Capture blur of thermal electrons in an iodonium-loaded resist

Problem

I model an EUV-exposed polymer resist with a high loading of iodonium acid generator. The assumed model parameters are a generator density n = 0.3 nm⁻³, a diffusion coefficient of thermal electrons D = 1 nm²/ps and a capture rate constant k = 0.5 nm³/ps. All results belong to this model.

I take the medium as infinite and uniform, with D, k and n constant, so the generator is not depleted. The electrons diffuse independently, feel no electric field and have no loss channel besides capture. Each capture makes one acid molecule on the spot.

(a) Find the distribution of capture sites for an electron thermalised at the origin, and its decay length.

(b) Find the rms capture distance and the fraction captured within R = 5 nm.

(c) Electrons thermalise in a sinusoidal grating of period p = 28 nm and contrast m₀ = 0.9, where contrast means (max − min)/(max + min). Find the acid contrast.

(d) Find the loading that preserves a fraction M₁ = 0.8 of the initial contrast.

Solution

(a) The probability density c(r,t) of the free electron obeys

∂c/∂t = D∇²c − knc, c(r,0) = δ³(r).

Integrating over space gives the survival probability exp(−t/τ), with τ = 1/(kn) = 6.67 ps. The kernel I want is the capture probability per volume,

K(r) = kn ∫₀^∞ c(r,t) dt,

whose volume integral is 1 because the survival probability falls to zero. I integrate the diffusion equation over all time. Its left side gives −δ³(r), so

K − L²∇²K = δ³(r), L = √(D/(kn)).

For r > 0, spherical symmetry turns this into L²(rK)″ = rK, with the decaying solution K = A exp(−r/L)/r. Normalisation requires 4πAL² = 1, hence

K(r) = exp(−r/L)/(4πL²r).

With kn = 0.150 ps⁻¹,

L = √(1 nm²/ps ÷ 0.150 ps⁻¹) = 2.58 nm.

(b) A shell of thickness dr receives the probability 4πr²K dr = (r/L²) exp(−r/L) dr. Its second moment is

⟨r²⟩ = (1/L²) ∫₀^∞ r³ exp(−r/L) dr = 6L²,

so the rms distance is √6 L = 6.32 nm. Integrating the shell probability from 0 to R gives

P(R) = 1 − (1 + R/L) exp(−R/L).

With R/L = 5 nm/2.58 nm = 1.94, I get P = 0.577.

(c) I write the number of electrons thermalised per volume as g(x) = g₀[1 + m₀ cos qx], with q = 2π/p. The diffusion equation is linear, so the acid density is the convolution of g with K. Since K is normalised and even, this equals g₀[1 + Mm₀ cos qx], where M is the Fourier transform of K. The average of cos qx over a sphere of radius r is sin(qr)/(qr), which leaves

M = (1/(qL²)) ∫₀^∞ exp(−r/L) sin(qr) dr.

The integral equals qL²/(1 + q²L²), and therefore

M = 1/[1 + (2πL/p)²].

Here 2πL/p = 2π × 2.58 nm/28 nm = 0.579, so M = 0.749. The acid contrast is Mm₀ = 0.674.

(d) I insert L² = D/(kn₁) into M = M₁ and solve for the loading:

n₁ = [4π²D/(kp²)] × M₁/(1 − M₁) = 0.101 nm⁻³ × 4 = 0.403 nm⁻³.

This is 1.34 times the starting loading and shortens the decay length to 2.23 nm. At fixed D, k and M₁ the required loading scales as 1/p², so halving the period calls for four times the iodonium density.

The plot below shows the preserved fraction M against the loading n for periods of 56, 28 and 14 nm, with D = 1 nm²/ps and k = 0.5 nm³/ps held fixed. On the logarithmic axis the curves share one shape, and each halving of the period shifts the curve to four times the loading. The 28 nm grating reaches the target M₁ = 0.8 at n₁ = 0.403 nm⁻³, whereas the 14 nm grating needs 1.61 nm⁻³.

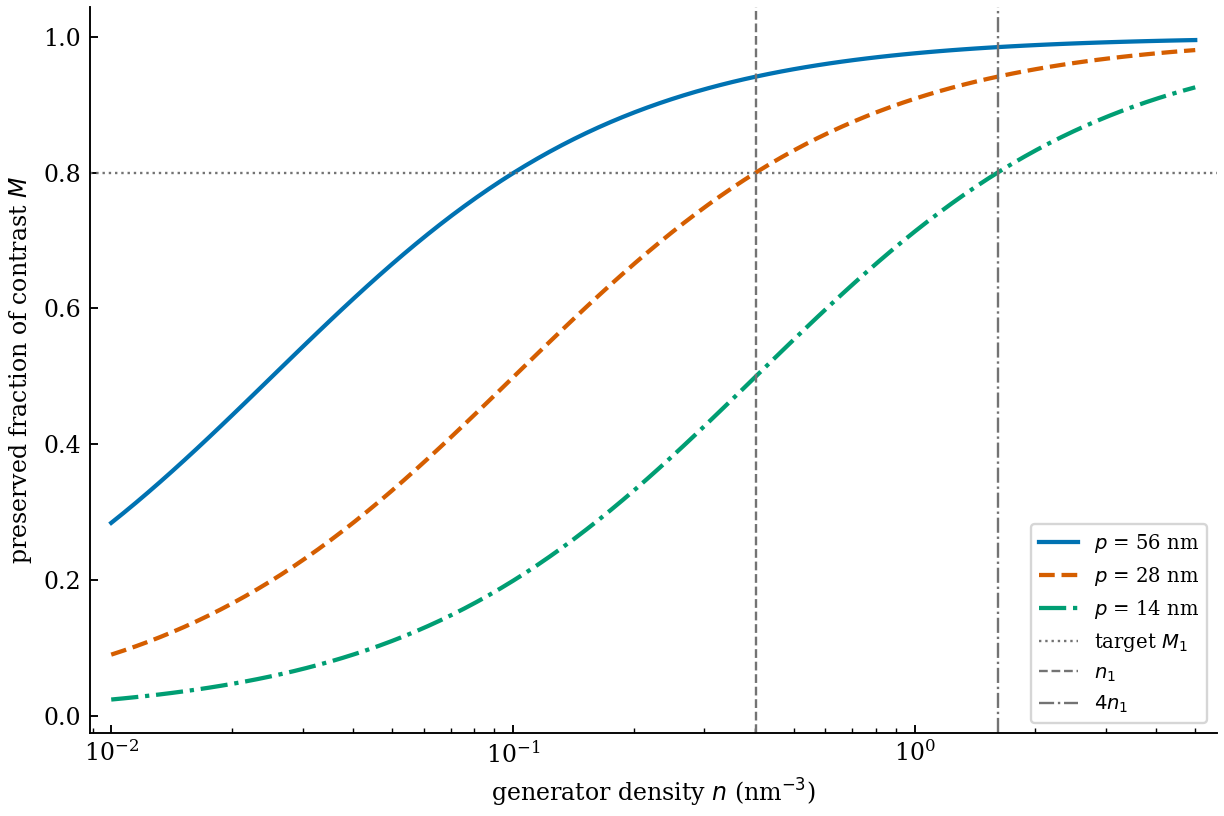

